# Appendix: Gaussian reweighting from a machine-learned potential to its reference functional

## Premises and conventions

A simulation cell of fixed shape contains fixed numbers of atoms at temperature $T$. The nuclei are classical, and $x$ denotes all their coordinates. Two potential energies are defined on the same configurations:

- $U_0(x)$ is the machine-learned potential, with which the configurations are sampled.
- $U_1(x)$ is the ground-state energy from the reference density functional, at fixed numerical settings.

Both are finite on the same region $\Omega$ of configuration space, and both configurational integrals converge. The atomic masses are the same in the two descriptions. With the Boltzmann constant $k$ and $\beta=1/(kT)$, the energy difference is

$$D(x)=U_1(x)-U_0(x).$$

The sign convention is reference minus learned. The bracket $\langle\cdots\rangle_i$ is a canonical average with potential $U_i$, whereas $\mathrm E[\cdots]$ is an expectation over repeated sets of samples. The mean and variance of $D$ in the learned ensemble are

$$m=\langle D\rangle_0,\qquad s^2=\langle (D-m)^2\rangle_0,\qquad \sigma=\beta s .$$

Two further premises enter below.

1. **Gaussian premise.** In the learned ensemble, $D$ has the probability density
$$p_0(D)=\frac{1}{s\sqrt{2\pi}}\exp\!\left[-\frac{(D-m)^2}{2s^2}\right],\qquad s>0 .$$
2. **Sampling premise.** The $N$ configurations used for the estimate are independent draws from the learned ensemble.

## From the partition functions to an exponential average

The free energies are $F_i=-kT\ln(\Lambda Z_i)$, where

$$Z_i=\int_\Omega e^{-\beta U_i(x)}\,dx$$

and $\Lambda$ collects the momentum integrals and the counting factors for identical atoms. Since masses, atom numbers and temperature agree, $\Lambda$ is common to both descriptions and cancels in the difference:

$$\Delta F=F_1-F_0=-kT\ln\frac{Z_1}{Z_0}.$$

Substituting $U_1=U_0+D$ in $Z_1$ gives

$$\frac{Z_1}{Z_0}=\frac{\int_\Omega e^{-\beta U_0}e^{-\beta D}\,dx}{\int_\Omega e^{-\beta U_0}\,dx}=\langle e^{-\beta D}\rangle_0 .$$

Therefore

$$\Delta F=-kT\ln W,\qquad W=\langle e^{-\beta D}\rangle_0. \tag{1}$$

This step does not use the Gaussian premise.

## The Gaussian average

The quantity averaged in (1) depends on $x$ through $D$ alone, so the average over configurations becomes a one-dimensional integral:

$$W=\int_{-\infty}^{\infty}p_0(D)\,e^{-\beta D}\,dD .$$

Completing the square in the exponent gives

$$-\beta D-\frac{(D-m)^2}{2s^2}=-\frac{(D-m+\beta s^2)^2}{2s^2}-\beta m+\frac{\beta^2s^2}{2}. \tag{2}$$

To verify this, expand the square on the right. It yields $-(D-m)^2/(2s^2)-\beta(D-m)-\beta^2s^2/2$, and the two constants that follow it remove $\beta m$ and $-\beta^2s^2/2$.

The first term on the right of (2) is the exponent of a normalised Gaussian with shifted centre. Its integral with the prefactor $1/(s\sqrt{2\pi})$ is 1. Hence

$$W=\exp\!\left(-\beta m+\tfrac12\beta^2s^2\right). \tag{3}$$

Insertion in (1) gives the free-energy correction

$$\boxed{\Delta F=\langle D\rangle_0-\frac{s^2}{2kT}} \tag{4}$$

It is to be added to the free energy of the learned potential. The variance term is negative for either sign of the mean error, because configurations with low $D$ gain weight in the reference ensemble.

## What the reference ensemble samples

The density of $D$ in the reference ensemble follows from the same weights:

$$p_1(D)=\frac{p_0(D)e^{-\beta D}}{W}
=\frac{1}{s\sqrt{2\pi}}\exp\!\left[-\frac{(D-m+\beta s^2)^2}{2s^2}\right]. \tag{5}$$

It has the same variance $s^2$, and its mean is

$$\langle D\rangle_1=m-\frac{s^2}{kT}.$$

Equation (4) can thus also be written as $\Delta F=\tfrac12(\langle D\rangle_0+\langle D\rangle_1)$.

The shift of the centre, measured in standard deviations, is $\beta s^2/s=\sigma$. Half of the integral $W$ comes from values of $D$ below $m-s^2/kT$, since $p_0e^{-\beta D}$ is symmetric about that point. A sample from the learned ensemble falls in this range with probability

$$P_{\rm half}=\int_{-\infty}^{m-\beta s^2}p_0(D)\,dD=\tfrac12\,\mathrm{erfc}\!\left(\frac{\sigma}{\sqrt2}\right). \tag{6}$$

As $\sigma$ grows, this probability falls, while the share of $W$ that it must supply remains one half.

## A solvable check

Let $U_0=\tfrac12x^{\mathsf T}Kx$ on an unbounded configuration space, with $K$ symmetric and positive definite, and let $D=d_0+g^{\mathsf T}x$ with constant $d_0$ and $g$. The learned ensemble is then Gaussian in $x$, with zero mean and covariance $kT\,K^{-1}$. A linear function of $x$ is also Gaussian, so that

$$m=d_0,\qquad s^2=kT\,g^{\mathsf T}K^{-1}g .$$

The reference potential can be rearranged directly:

$$U_1=\tfrac12(x+K^{-1}g)^{\mathsf T}K(x+K^{-1}g)+d_0-\tfrac12g^{\mathsf T}K^{-1}g .$$

The displacement of the minimum leaves the configurational integral unchanged, and the constant is the free-energy difference:

$$\Delta F=d_0-\tfrac12g^{\mathsf T}K^{-1}g=m-\frac{s^2}{2kT}.$$

This reproduces (4), including the sign and the factor of two, without an average over $D$.

## Variance of the exponential average

Write $w_j=e^{-\beta D_j}$ for sample $j$. The direct estimator of $W$ is

$$A_N=\frac1N\sum_{j=1}^N w_j,\qquad \mathrm E[A_N]=W .$$

For independent samples the covariances between different $w_j$ vanish, and the variance of the sum is the sum of the variances:

$$\mathrm{Var}(A_N)=\frac{1}{N^2}\sum_{j=1}^N\mathrm{Var}(w_j)=\frac{\langle e^{-2\beta D}\rangle_0-W^2}{N}. \tag{7}$$

The second moment follows from (3) when $\beta$ is replaced by $2\beta$ in the exponential weight, with $p_0$ unchanged:

$$\langle e^{-2\beta D}\rangle_0=\exp(-2\beta m+2\beta^2s^2).$$

From (3), $W^2=\exp(-2\beta m+\beta^2s^2)$. The mean cancels in the ratio,

$$\frac{\langle e^{-2\beta D}\rangle_0}{W^2}=e^{\beta^2s^2},$$

and division of (7) by $W^2$ gives

$$\boxed{\frac{\mathrm{Var}(A_N)}{W^2}=\frac{1}{N}\left[\exp\!\left(\frac{s^2}{(kT)^2}\right)-1\right]} \tag{8}$$

A constant added to the reference energy changes $m$ and $\Delta F$ equally but leaves this relative variance unchanged. For a relative standard error of at most $\varepsilon$ in $A_N$, the number of samples must satisfy

$$N\ge\frac{e^{\sigma^2}-1}{\varepsilon^2}.$$

## Error of the estimated free energy

The free-energy estimate is $G_N=-kT\ln A_N$. The variance of each $w_j$ is finite and $W>0$, so the central limit theorem and the delta method apply. The derivative of $-kT\ln A$ at $A=W$ is $-kT/W$. For large $N$ the standard error of $G_N$ is therefore

$$\delta_{\rm exp}=\frac{kT}{W}\sqrt{\mathrm{Var}(A_N)}=kT\sqrt{\frac{e^{\sigma^2}-1}{N}}. \tag{9}$$

At finite $N$ the estimate is biased upwards. Since $-\ln$ is convex, Jensen's inequality gives $\mathrm E[G_N]\ge\Delta F$. The arithmetic mean of the positive $w_j$ is at least their geometric mean, which gives $G_N\le N^{-1}\sum_jD_j$. Taking expectations yields

$$\Delta F\le\mathrm E[G_N]\le m .$$

The expected estimate thus lies between the correct correction and the plain mean of $D$.

The Gaussian premise also permits an estimate directly from (4). Let $\bar D$ be the sample mean and $S^2$ the sample variance with denominator $N-1$, where $N\ge2$. The estimator

$$C_N=\bar D-\frac{S^2}{2kT}$$

has expectation $\Delta F$, because $\bar D$ and $S^2$ are unbiased. For Gaussian samples $\bar D$ and $S^2$ are independent, with variances $s^2/N$ and $2s^4/(N-1)$. Hence

$$\delta_{\rm cum}^2=\mathrm{Var}(C_N)=\frac{s^2}{N}+\frac{s^4}{2(kT)^2(N-1)}. \tag{10}$$

For large $N$, the quantity $N\delta_{\rm cum}^2/(kT)^2$ tends to $\sigma^2+\sigma^4/2$. These are the first two terms of the series for $e^{\sigma^2}-1$, whose remaining terms are positive. Under the Gaussian premise, $C_N$ therefore has the smaller large-sample variance.

## Correction to a surface reaction free energy

Let $A$ and $B$ be two disjoint regions of configuration space that represent the reactant and product of a surface reaction. Their geometric definitions are the same for both potentials. For region $X$, where $X$ is $A$ or $B$, define

$$F_i^X=-kT\ln\left[\Lambda\int_X e^{-\beta U_i(x)}\,dx\right].$$

The steps that led to (1) hold with $\Omega$ replaced by $X$. If $D$ is Gaussian within each region, with mean $m_X$ and variance $s_X^2$ in the restricted learned ensemble, equation (4) gives

$$F_1^X-F_0^X=m_X-\frac{s_X^2}{2kT}.$$

This is a premise about each region separately. Subtracting the result for $A$ from that for $B$ gives the correction to the reaction free energy:

$$\Delta\Delta F=(F_1^B-F_1^A)-(F_0^B-F_0^A)
=m_B-m_A-\frac{s_B^2-s_A^2}{2kT}. \tag{11}$$

A common energy offset cancels. The population ratio in ensemble $i$ is $P_i^B/P_i^A=\exp[-\beta(F_i^B-F_i^A)]$, so

$$\frac{P_1^B}{P_1^A}=\frac{P_0^B}{P_0^A}\,e^{-\beta\Delta\Delta F}. \tag{12}$$

With independent sample sets for the two regions, the squared standard errors add.

The liquid away from the reaction site can affect the error without affecting the correction. Suppose that $D=D_{\rm loc}+D_{\rm far}$, with the two parts independent and Gaussian in each region, and with the same distribution of $D_{\rm far}$ in $A$ and $B$. The mean and variance of $D_{\rm far}$ then add equally to both regions and cancel in (11). In (8), however, the exponent becomes $(s_{{\rm loc},X}^2+s_{\rm far}^2)/(kT)^2$. If $D_{\rm far}$ is a sum of $n$ independent contributions of equal variance $s_b^2$, then $s_{\rm far}^2=ns_b^2$, and the factor $\exp[ns_b^2/(kT)^2]$ grows exponentially with $n$.

## Numerical illustration: liquid water on TiO₂

Consider a model of liquid water on TiO₂ at 330 K. In region $A$, a tagged water molecule is adsorbed intact at a surface titanium site. In region $B$, the same molecule is dissociated into a hydroxide at that site and a proton on a surface oxygen. The energy difference $D$ refers to the whole simulation cell, after subtraction of one constant common to both regions. It is taken as Gaussian in each region.

The means and standard deviations are assumed parameters of the model: $m_A=$ 10 meV, $s_A=$ 30 meV, $m_B=$ 40 meV and $s_B=$ 45 meV. Each region is represented by 2000 independent configurations from the learned ensemble. The thermal energy is $kT=$ 28.4 meV.

Equations (4), (6), (8) and (9) give the following values.

| Quantity | Region $A$, intact | Region $B$, dissociated |
|---|---:|---:|
| $\sigma=s/(kT)$ | 1.05 | 1.58 |
| Variance term $-s^2/(2kT)$ (meV) | −15.8 | −35.6 |
| Free-energy correction (meV) | −5.82 | 4.40 |
| Relative standard error of $A_N$ (%) | 3.20 | 7.49 |
| Standard error $\delta_{\rm exp}$ (meV) | 0.909 | 2.13 |
| Expected samples below $m-s^2/kT$ | 291 | 114 |

The correction to the dissociation free energy is, from (11),

$\Delta\Delta F=$ 10.2 meV.

The difference of the means alone is 30 meV. The larger variance in the dissociated region thus lowers the correction by 19.8 meV. According to (12), the ratio of dissociated to intact populations from the learned potential is multiplied by 0.698. With the means alone the factor would be 0.348.

The combined large-sample standard error of $\Delta\Delta F$ is 2.32 meV with exponential averages. Equation (10) gives 1.73 meV with the estimator $C_N$. To reach a combined standard error of 1 meV with exponential averages and equal sample numbers, (9) requires

$$N=\left(\frac{kT}{\delta}\right)^2\left(e^{\sigma_A^2}+e^{\sigma_B^2}-2\right),$$

where $\delta$ is the target error. For this model the formula gives 1.07 × 10⁴ independent configurations per region.

The comparison of the standard errors (9) and (10) is plotted for a single region as a function of $s$, with Gaussian $D$, $T=$ 330 K and $N=$ 2000 independent configurations. The curves nearly coincide at small $s$ and separate as the exponential in (9) takes over. At $s_A$ the errors are 0.909 meV for the exponential average and 0.837 meV for $C_N$, whereas at $s_B$ they are 2.13 meV and 1.51 meV.

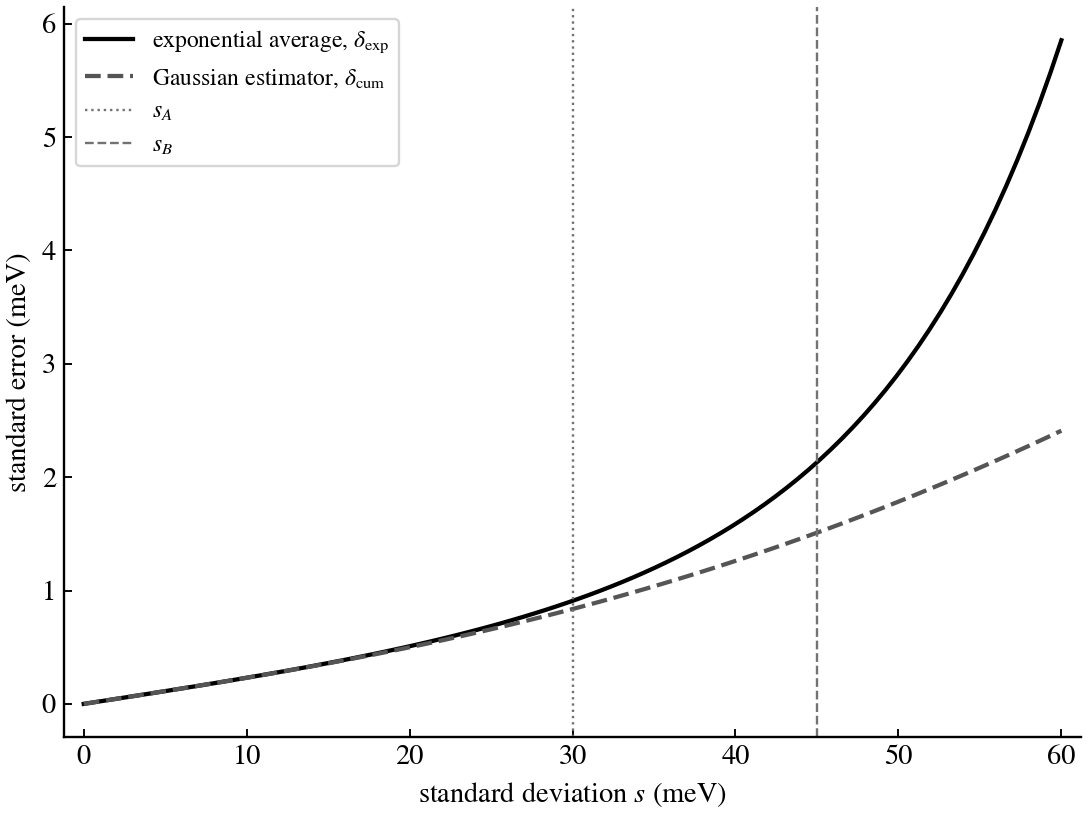

